\section*{Wegscheider conditions on rate constants}

The rate constants of a reversible reaction network cannot all be chosen freely when some steps close a loop. The restrictions are called Wegscheider conditions. They are derived here for a general network, counted, and applied to a model adsorbate with three configurations on the surface of an alumina gate dielectric.

\subsection*{1. Premises and conventions}

Species are numbered $i=1,\dots,N$ and reversible steps $s=1,\dots,R$. Step $s$ reads
\begin{equation}
\sum_i \alpha_{is}X_i \;\rightleftharpoons\; \sum_i \beta_{is}X_i ,
\qquad \nu_{is}=\beta_{is}-\alpha_{is}.
\end{equation}
The column $\nu_s$ lists the net change of every species when step $s$ runs once from left to right. The columns form the $N\times R$ stoichiometric matrix $\nu$, whose rank is $r$. A vacant surface site counts as a species.

The derivation rests on four premises.

\begin{enumerate}
\item The temperature $T$ is uniform and fixed. The forward and reverse rates follow mass action,
\begin{equation}
r^{+}_s=k^{f}_s\prod_i a_i^{\alpha_{is}},\qquad
r^{-}_s=k^{r}_s\prod_i a_i^{\beta_{is}},
\end{equation}
with dimensionless activities $a_i$ and positive constants that do not depend on composition.
\item The chemical potential per particle is
\begin{equation}
\mu_i=\mu_i^\circ+k_BT\ln a_i ,
\end{equation}
where $\mu_i^\circ$ does not depend on composition. For an ideal gas $a_i$ is the partial pressure divided by a standard pressure. For ideal mixing on a fixed set of equivalent sites, with one site per adsorbate, $a_i$ is the fraction of sites in state $i$, vacant sites included.
\item The network, closed to matter and held at fixed temperature, pressure and number of sites, has an equilibrium state in which all activities are positive.
\item Detailed balance holds: at equilibrium $r_s^+=r_s^-$ for each step separately.
\end{enumerate}

\subsection*{2. From equilibrium to the ratio of rate constants}

Let $\xi_s$ be the extent of step $s$, the number of times it has run forward minus the number of times it has run backward. The particle numbers $n_i$ then change by $dn_i=\sum_s\nu_{is}\,d\xi_s$, and the Gibbs energy changes by
\begin{equation}
dG=\sum_i\mu_i\,dn_i=\sum_s\Big(\sum_i\nu_{is}\mu_i\Big)d\xi_s .
\end{equation}
At equilibrium $G$ is a minimum. All species are present, so each $\xi_s$ can vary in both directions, and each bracket must vanish:
\begin{equation}
\sum_i\nu_{is}\,\mu_i^{\rm eq}=0\qquad\text{for every } s .
\end{equation}
Inserting the chemical potential of premise 2 gives
\begin{equation}
\sum_i\nu_{is}\ln a_i^{\rm eq}=-\sum_i\nu_{is}\,g_i,\qquad
g_i=\frac{\mu_i^\circ}{k_BT}.
\end{equation}
Detailed balance supplies a second expression for the same sum. Setting $r_s^+=r_s^-$ and dividing by the positive factors $k_s^r\prod_i (a_i^{\rm eq})^{\alpha_{is}}$ gives
\begin{equation}
\frac{k_s^f}{k_s^r}=\prod_i (a_i^{\rm eq})^{\nu_{is}} .
\end{equation}
Taking the logarithm and using the preceding relation,
\begin{equation}
\ell_s\equiv\ln\frac{k_s^f}{k_s^r}=-\sum_i\nu_{is}\,g_i .
\label{eq:ratio}
\end{equation}
The right side contains no activities. Since the rate constants do not depend on composition, this relation also holds when the network is away from equilibrium.

\subsection*{3. The conditions}

Suppose that a vector $\lambda$ combines the steps so that no species changes:
\begin{equation}
\sum_s\lambda_s\nu_{is}=0\qquad\text{for every } i .
\end{equation}
Such a vector belongs to the kernel of $\nu$. Multiply Eq.~\eqref{eq:ratio} by $\lambda_s$, sum over the steps and exchange the order of the two finite sums:
\begin{equation}
\sum_s\lambda_s\ell_s=-\sum_i g_i\Big(\sum_s\lambda_s\nu_{is}\Big)=0 .
\end{equation}
This is the Wegscheider condition,
\begin{equation}
\boxed{\;\sum_s\lambda_s\ln\frac{k_s^f}{k_s^r}=0
\quad\text{whenever}\quad \sum_s\lambda_s\nu_s=0\;}
\label{eq:weg}
\end{equation}
or, after exponentiation, $\prod_s (k_s^f)^{\lambda_s}=\prod_s (k_s^r)^{\lambda_s}$. A negative $\lambda_s$ means that the loop runs through step $s$ backward.

\paragraph{Constants with units.} Rate laws may instead use concentrations $c_i=c_i^\circ a_i$ and constants $\kappa_s^f,\kappa_s^r$. Equating the two forms of each rate gives $k_s^f=\kappa_s^f\prod_i(c_i^\circ)^{\alpha_{is}}$ and $k_s^r=\kappa_s^r\prod_i(c_i^\circ)^{\beta_{is}}$. With numerical values taken in one consistent set of units,
\begin{equation}
\sum_s\lambda_s\ln\frac{k_s^f}{k_s^r}
=\sum_s\lambda_s\ln\frac{\kappa_s^f}{\kappa_s^r}
-\sum_i\ln c_i^\circ\sum_s\lambda_s\nu_{is}.
\end{equation}
The last sum over $s$ vanishes, so the condition has the same form for $\kappa_s^f$ and $\kappa_s^r$.

\subsection*{4. The conditions are also sufficient}

Now start from positive constants that satisfy Eq.~\eqref{eq:weg}, without assuming that they came from thermodynamics. The vector $\ell$ is then orthogonal to the kernel of $\nu$.

The kernel has dimension $R-r$ by the rank--nullity theorem, so its orthogonal complement has dimension $r$. Every vector $\nu^{T}y$ lies in this complement, because $\lambda^{T}\nu^{T}y=(\nu\lambda)^{T}y=0$. The vectors $\nu^{T}y$ form a space of dimension $r$, since a matrix and its transpose have equal rank. One space lies inside the other and both have the same dimension, so they coincide. Hence there are numbers $y_i$ with
\begin{equation}
\ell_s=\sum_i\nu_{is}\,y_i .
\end{equation}
Choosing $a_i=e^{y_i}$ gives $k_s^f/k_s^r=\prod_i a_i^{\nu_{is}}$, which is the balance $r_s^+=r_s^-$ for every step at once.

If the activities include site fractions, they must add to one. When each surface species holds one site and each step conserves sites, adding the same number $m$ to $y_i$ for all surface species, vacant sites included, leaves every $\ell_s$ unchanged. It multiplies all site fractions by $e^m$, and $m$ can be chosen to make their sum one. A state of detailed balance therefore exists.

\subsection*{5. How many conditions are independent}

Choose a basis $\lambda^{(1)},\dots,\lambda^{(R-r)}$ of the kernel. Every other kernel vector is a linear combination of these, and its condition is the same combination of the basis conditions. No basis condition follows from the rest: because the basis vectors are linearly independent, there is a vector $\ell$ orthogonal to all of them except one, and positive constants with $k_s^f/k_s^r=e^{\ell_s}$ realise it. Therefore
\begin{equation}
\boxed{\;\text{number of independent conditions}=R-\operatorname{rank}\nu\;}
\end{equation}
The network has $2R$ rate constants. Their logarithms obey $R-r$ independent linear equations, which leaves $R+r$ free parameters.

Two steps with the same net change give the shortest loop. An example is $A_1\rightleftharpoons A_2$ beside $A_1+V\rightleftharpoons A_2+V$, where $V$ is a vacant site that assists the conversion. Here $\lambda=(1,-1)$, and the two steps must have the same ratio $k^f/k^r$.

\subsection*{6. The triangle of surface configurations}

Let an adsorbate on the alumina film take three configurations $A_1,A_2,A_3$, and let $k_{ij}$ be the rate constant for conversion from $A_i$ to $A_j$. With the steps ordered as $1\rightleftharpoons2$, $2\rightleftharpoons3$, $3\rightleftharpoons1$,
\begin{equation}
\nu=\begin{pmatrix}-1&0&1\\ 1&-1&0\\ 0&1&-1\end{pmatrix}.
\end{equation}
The first two columns are linearly independent and the three columns add to zero, so $r=2$. There is $3-2=1$ condition, with $\lambda=(1,1,1)$:
\begin{equation}
k_{12}\,k_{23}\,k_{31}=k_{21}\,k_{32}\,k_{13}.
\label{eq:tri}
\end{equation}

\paragraph{Adding the gas.} Let a gas molecule $G$ adsorb on a vacant site $V$ directly into each configuration, $G+V\rightleftharpoons A_i$, with adsorption constant $u_i$ and desorption constant $d_i$. The network now has six steps. The three adsorption columns are linearly independent, because each forms a different $A_i$. The conversion columns are differences of adsorption columns; for instance, the column of $1\rightleftharpoons2$ is that of adsorption into $A_2$ minus that of adsorption into $A_1$. Hence $r=3$, and there are $6-3=3$ independent conditions:
\begin{align}
u_1\,k_{12}\,d_2&=d_1\,k_{21}\,u_2,\\
u_2\,k_{23}\,d_3&=d_2\,k_{32}\,u_3,\\
u_3\,k_{31}\,d_1&=d_3\,k_{13}\,u_1 .
\end{align}
Each describes one loop: adsorb, convert, desorb. Multiplying the three equations and cancelling the common factor $u_1u_2u_3d_1d_2d_3$ returns Eq.~\eqref{eq:tri}. The triangle condition is thus not a fourth independent one.

\subsection*{7. What a violated triangle does}

Return to the triangle without gas exchange. Let $p_i$ be the fraction of adsorbates in configuration $i$, with $p_1+p_2+p_3=1$. Define
\begin{align}
w_1&=k_{21}k_{31}+k_{32}k_{21}+k_{23}k_{31},\\
w_2&=k_{32}k_{12}+k_{13}k_{32}+k_{31}k_{12},\\
w_3&=k_{13}k_{23}+k_{21}k_{13}+k_{12}k_{23},
\end{align}
and take $p_i=w_i/D$ with $D=w_1+w_2+w_3$. The net flux from 1 to 2 per adsorbate is $J=k_{12}p_1-k_{21}p_2$. On multiplying out, the terms $k_{12}k_{21}k_{31}$ and $k_{12}k_{32}k_{21}$ cancel, which leaves
\begin{equation}
J=\frac{k_{12}k_{23}k_{31}-k_{21}k_{32}k_{13}}{D}.
\label{eq:flux}
\end{equation}
The relabelling $1\to2\to3\to1$ turns $w_1$ into $w_2$, $w_2$ into $w_3$ and $w_3$ into $w_1$, and it leaves the right side of Eq.~\eqref{eq:flux} unchanged. The net fluxes from 2 to 3 and from 3 to 1 therefore also equal $J$. Each configuration gains as much as it loses, so this state is steady. If Eq.~\eqref{eq:tri} fails, the steady state carries a circulating flux at uniform temperature and without any supply of matter, which contradicts the premises.

\subsection*{8. Conditions over a range of temperature}

Suppose that each constant follows an Arrhenius law with a temperature-independent barrier $E$, written relative to a reference temperature $T_0$:
\begin{equation}
k(T)=k(T_0)\,e^{-bE},\qquad
b=\frac{1}{k_B}\left(\frac1T-\frac1{T_0}\right).
\label{eq:arr}
\end{equation}
For a kernel vector $\lambda$ this gives
\begin{equation}
\sum_s\lambda_s\ln\frac{k_s^f(T)}{k_s^r(T)}
=\sum_s\lambda_s\ln\frac{k_s^f(T_0)}{k_s^r(T_0)}
-b\sum_s\lambda_s\,(E_s^f-E_s^r).
\end{equation}
At $T=T_0$ the last term is zero, so the first sum on the right must vanish. At any other temperature $b\neq0$, so the barrier sum must vanish too. For the triangle,
\begin{equation}
E_{12}+E_{23}+E_{31}=E_{21}+E_{32}+E_{13}.
\label{eq:bar}
\end{equation}
Conversely, if both sums vanish, the condition holds at every temperature at which the Arrhenius laws apply.

\subsection*{9. Numerical illustration}

Take the three-configuration adsorbate on the alumina gate dielectric, without gas exchange, at the reference temperature $T_0=600$~K. Five rate constants and five barriers are assumed parameters of this model:

\begin{center}
\begin{tabular}{lcc}
Conversion & $k(T_0)$ in s$^{-1}$ & $E$ in eV\\ \hline
$1\to2$ & 8 & 1.10\\
$2\to1$ & 2 & 1.25\\
$2\to3$ & 3 & 1.20\\
$3\to2$ & 6 & 1.12\\
$3\to1$ & 5 & 1.15
\end{tabular}
\end{center}

\paragraph{The sixth pair.} Equations~\eqref{eq:tri} and \eqref{eq:bar} fix the parameters of $1\to3$:
\begin{align}
k_{13}(T_0)&=\frac{k_{12}k_{23}k_{31}}{k_{21}k_{32}}=10.0\ \mathrm{s^{-1}},\\
E_{13}&=E_{12}+E_{23}+E_{31}-E_{21}-E_{32}=1.08\ \mathrm{eV}.
\end{align}

\paragraph{Check at another temperature.} At $T=550$~K, Eq.~\eqref{eq:arr} gives $k_{12}=1.16$, $k_{21}=0.222$, $k_{23}=0.364$, $k_{32}=0.837$, $k_{31}=0.662$ and $k_{13}=1.50$, all in s$^{-1}$. Balancing the steps $1\rightleftharpoons2$ and $3\rightleftharpoons1$ gives $p_2/p_1=k_{12}/k_{21}$ and $p_3/p_1=k_{13}/k_{31}$, hence
\begin{equation}
p_1=\frac{1}{1+k_{12}/k_{21}+k_{13}/k_{31}}=0.118,\qquad
p_2=0.615,\qquad p_3=0.267.
\end{equation}
The step $2\rightleftharpoons3$ was not used. Its forward rate is $k_{23}p_2=0.224$~s$^{-1}$ and its reverse rate is $k_{32}p_3=0.224$~s$^{-1}$. The third step balances as well, as the Wegscheider condition requires.

\paragraph{One inconsistent barrier.} Now let $E_{13}$ be entered too high by an assumed error of 0.10~eV, with all other parameters kept. At $T_0$ the exponent in Eq.~\eqref{eq:arr} is zero, so Eq.~\eqref{eq:tri} still holds there and the error stays hidden. At 550~K the constant $k_{13}$ falls to 1.26~s$^{-1}$, and
\begin{equation}
\frac{k_{12}k_{23}k_{31}}{k_{21}k_{32}k_{13}}=1.19.
\end{equation}
Equation~\eqref{eq:flux} then gives a positive $J$. Among 1000 adsorbates, the mean net number of conversions on each side of the triangle is $9.94$ per second, in the direction $1\to2\to3\to1$. Restoring $E_{13}=1.08$~eV brings this spurious circulation to zero.

The two curves cross only at $T_0=600$~K: with the consistent barrier the ratio stays at one, whereas with $E_{13}$ too high by 0.10~eV it lies above one at lower temperatures and below one at higher temperatures, where the circulation runs the other way. Plotted is the ratio of the two rate-constant products of the triangle against temperature, with all $k(T_0)$ and the other five barriers held at the values given above.

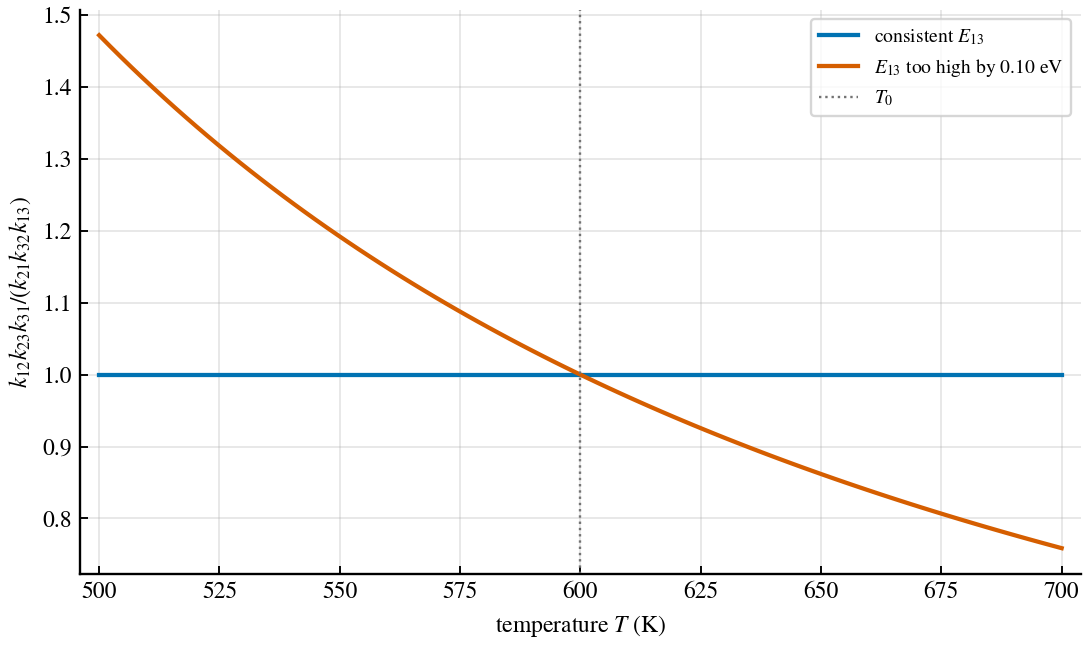

